Dear Marta,

Three sputtering yields and one mean depth fix the Gaussian energy ellipsoid of an ion entering a fin sidewall. The problem below asks for its three lengths and their errors.

\textbf{Problem.} Arsenic ions of 20 keV strike the flat sidewall of a model silicon fin. The angle $\theta$ is measured from the wall normal. The data are made for this exercise and rounded, in the form a collision calculation without ion reflection would return:
\begin{center}
\begin{tabular}{lccc}
$\theta$ & $0^\circ$ & $45^\circ$ & $70^\circ$\\
$Y$ (atoms per ion) & 2.00 & 4.04 & 10.3
\end{tabular}
\end{center}
Each yield has an independent relative standard error $r=0.02$. A separate run in an unbounded medium gives the mean depth of deposited energy at $\theta_1=45^\circ$, measured along the inward wall normal from the plane through the entry point. It is $m=8.5$ nm, with independent standard error $\sigma_m=0.1$ nm. The angles carry no error. Find the mean damage depth $a$ along the beam, the width $A$ along the beam and the width $B$ across it. The widths are standard deviations.

\textbf{The model.} Put the entry point at the origin, $x$ along the beam and $y$ across it in the plane of incidence. The deposited energy is a Gaussian with mean $(a,0,0)$ and widths $(A,B,B)$, as in an unbounded medium. The yield is taken as an angle-independent constant times the energy density integrated over the wall plane.

The depth below the wall is $u=x\cos\theta+y\sin\theta$. It is Gaussian with mean $a\cos\theta$ and variance
\begin{equation}
s^2=A^2\cos^2\theta+B^2\sin^2\theta .
\end{equation}
The plane integral is the total deposited energy times the probability density of $u$ at $u=0$. Dividing by its value at normal incidence gives
\begin{equation}
\frac{Y(\theta)}{Y(0)}=\frac{A}{s}\exp\left[\frac{a^2}{2A^2}-\frac{a^2\cos^2\theta}{2s^2}\right].
\end{equation}

\textbf{Inversion.} Multiplying all three lengths by one factor leaves this ratio unchanged, so the yields give ratios of lengths and $m$ sets the scale. Define
\begin{equation}
k=\frac{a^2}{A^2},\quad b=\frac{B^2}{A^2},\quad t_i=\tan^2\theta_i,\quad q_i=1+bt_i,\quad L_i=\ln\frac{Y_i\cos\theta_i}{Y_0}.
\end{equation}
Since $s_i^2=A^2q_i\cos^2\theta_i$, the logarithm of the yield ratio becomes
\begin{equation}
L_i=-\frac12\ln q_i+\frac{k}{2}\,\frac{q_i-1}{q_i},
\qquad
k=\frac{q_i(2L_i+\ln q_i)}{q_i-1}.
\end{equation}
Equating the two expressions for $k$ leaves one equation for $b$:
\begin{equation}
G(b)=t_2q_1(2L_1+\ln q_1)-t_1q_2(2L_2+\ln q_2)=0 .
\end{equation}
Its derivative is
\begin{equation}
G'(b)=t_1t_2\left[2(L_1-L_2)+\ln\frac{q_1}{q_2}\right].
\end{equation}
The data give $L_1=0.357$ and $L_2=0.566$. With $L_2>L_1$ and $t_2>t_1$, $G'$ is negative for every $b>0$. Also $G(0)=2(t_2L_1-t_1L_2)$ is positive here, and $G\to-\infty$ as $b\to\infty$. There is therefore exactly one positive root:
\begin{equation}
b=0.483,\qquad k=3.40.
\end{equation}
The mean of $u$ gives $a=m/\cos\theta_1$. Then $A=a/\sqrt{k}$ and $B=A\sqrt{b}$.

The $k$ required by the yield at $45^\circ$ is compared with the $k$ required by the yield at $70^\circ$, each plotted against $b$ with the angles and the three yields held at their given values. The first curve falls strongly while the second changes little, and they cross at $b=0.483$, $k=3.40$.

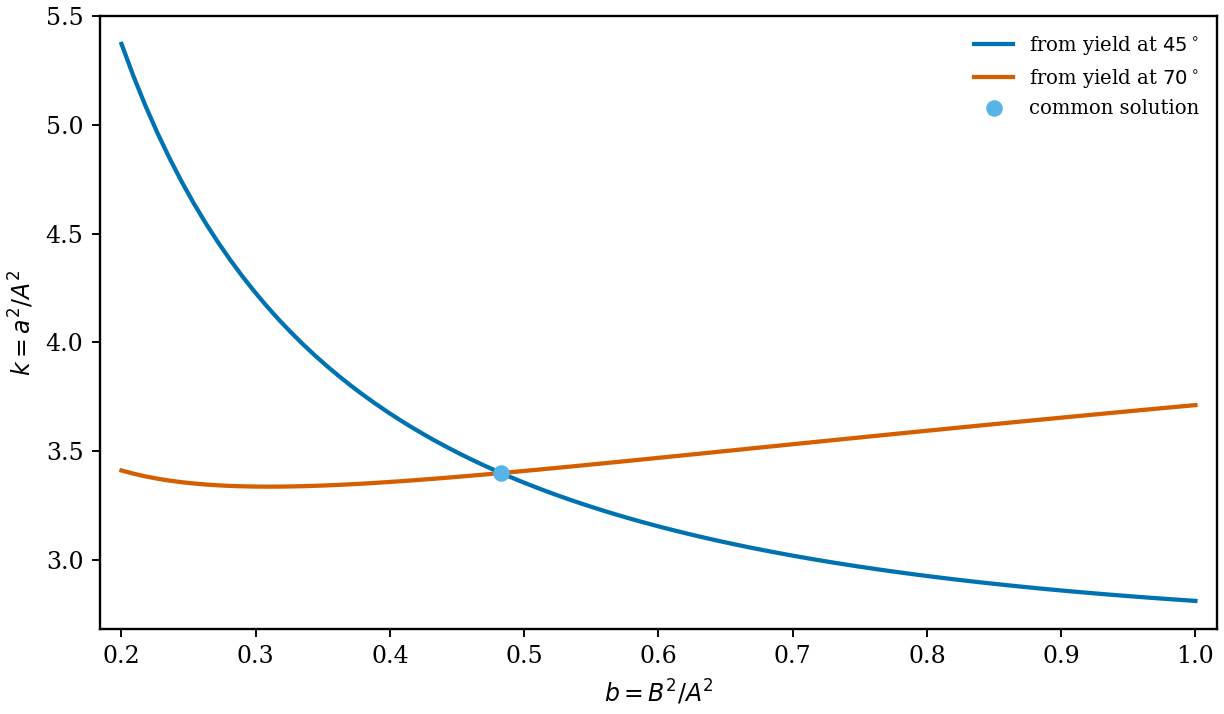

\textbf{Errors.} Let $\varepsilon_0,\varepsilon_1,\varepsilon_2$ be small relative errors of the yields and $\varepsilon_m$ that of $m$. To first order $\delta L_i=\varepsilon_i-\varepsilon_0=g_i\,\delta b+h_i\,\delta k$, with
\begin{equation}
g_i=\frac{t_i(k-q_i)}{2q_i^2},\qquad h_i=\frac{q_i-1}{2q_i},\qquad D=g_1h_2-g_2h_1 .
\end{equation}
Solving the two linear equations gives
\begin{equation}
\delta b=\frac{(h_1-h_2)\varepsilon_0+h_2\varepsilon_1-h_1\varepsilon_2}{D},\qquad
\delta k=\frac{(g_2-g_1)\varepsilon_0-g_2\varepsilon_1+g_1\varepsilon_2}{D}.
\end{equation}
The coefficients in each numerator add to zero, so a common relative error of all three yields cancels. For the widths,
\begin{equation}
\frac{\delta A}{A}=\varepsilon_m-\frac{\delta k}{2k}=\varepsilon_m+\sum_{j=0}^{2}P_j\varepsilon_j,
\qquad
\frac{\delta B}{B}=\frac{\delta A}{A}+\frac{\delta b}{2b}=\varepsilon_m+\sum_{j=0}^{2}Q_j\varepsilon_j .
\end{equation}
The numerical coefficients are
\begin{equation}
\begin{aligned}
(P_0,P_1,P_2)&=(0.466,\,-0.155,\,-0.310),\\
(Q_0,Q_1,Q_2)&=(-0.686,\,1.81,\,-1.13).
\end{aligned}
\end{equation}
Independent errors add in squares:
\begin{equation}
\frac{\sigma_A^2}{A^2}=\frac{\sigma_m^2}{m^2}+r^2\sum_jP_j^2,\qquad
\frac{\sigma_B^2}{B^2}=\frac{\sigma_m^2}{m^2}+r^2\sum_jQ_j^2,
\end{equation}
while $\sigma_a=\sigma_m/\cos\theta_1$.

\textbf{Answer.} With one standard error,
\begin{equation}
\begin{aligned}
a&=(12.02\pm0.14)\ \mathrm{nm},\\
A&=(6.52\pm0.11)\ \mathrm{nm},\\
B&=(4.53\pm0.21)\ \mathrm{nm}.
\end{aligned}
\end{equation}
The largest single contribution to the variance of $B$ comes from the yield at $45^\circ$. 

Yours,

Jonas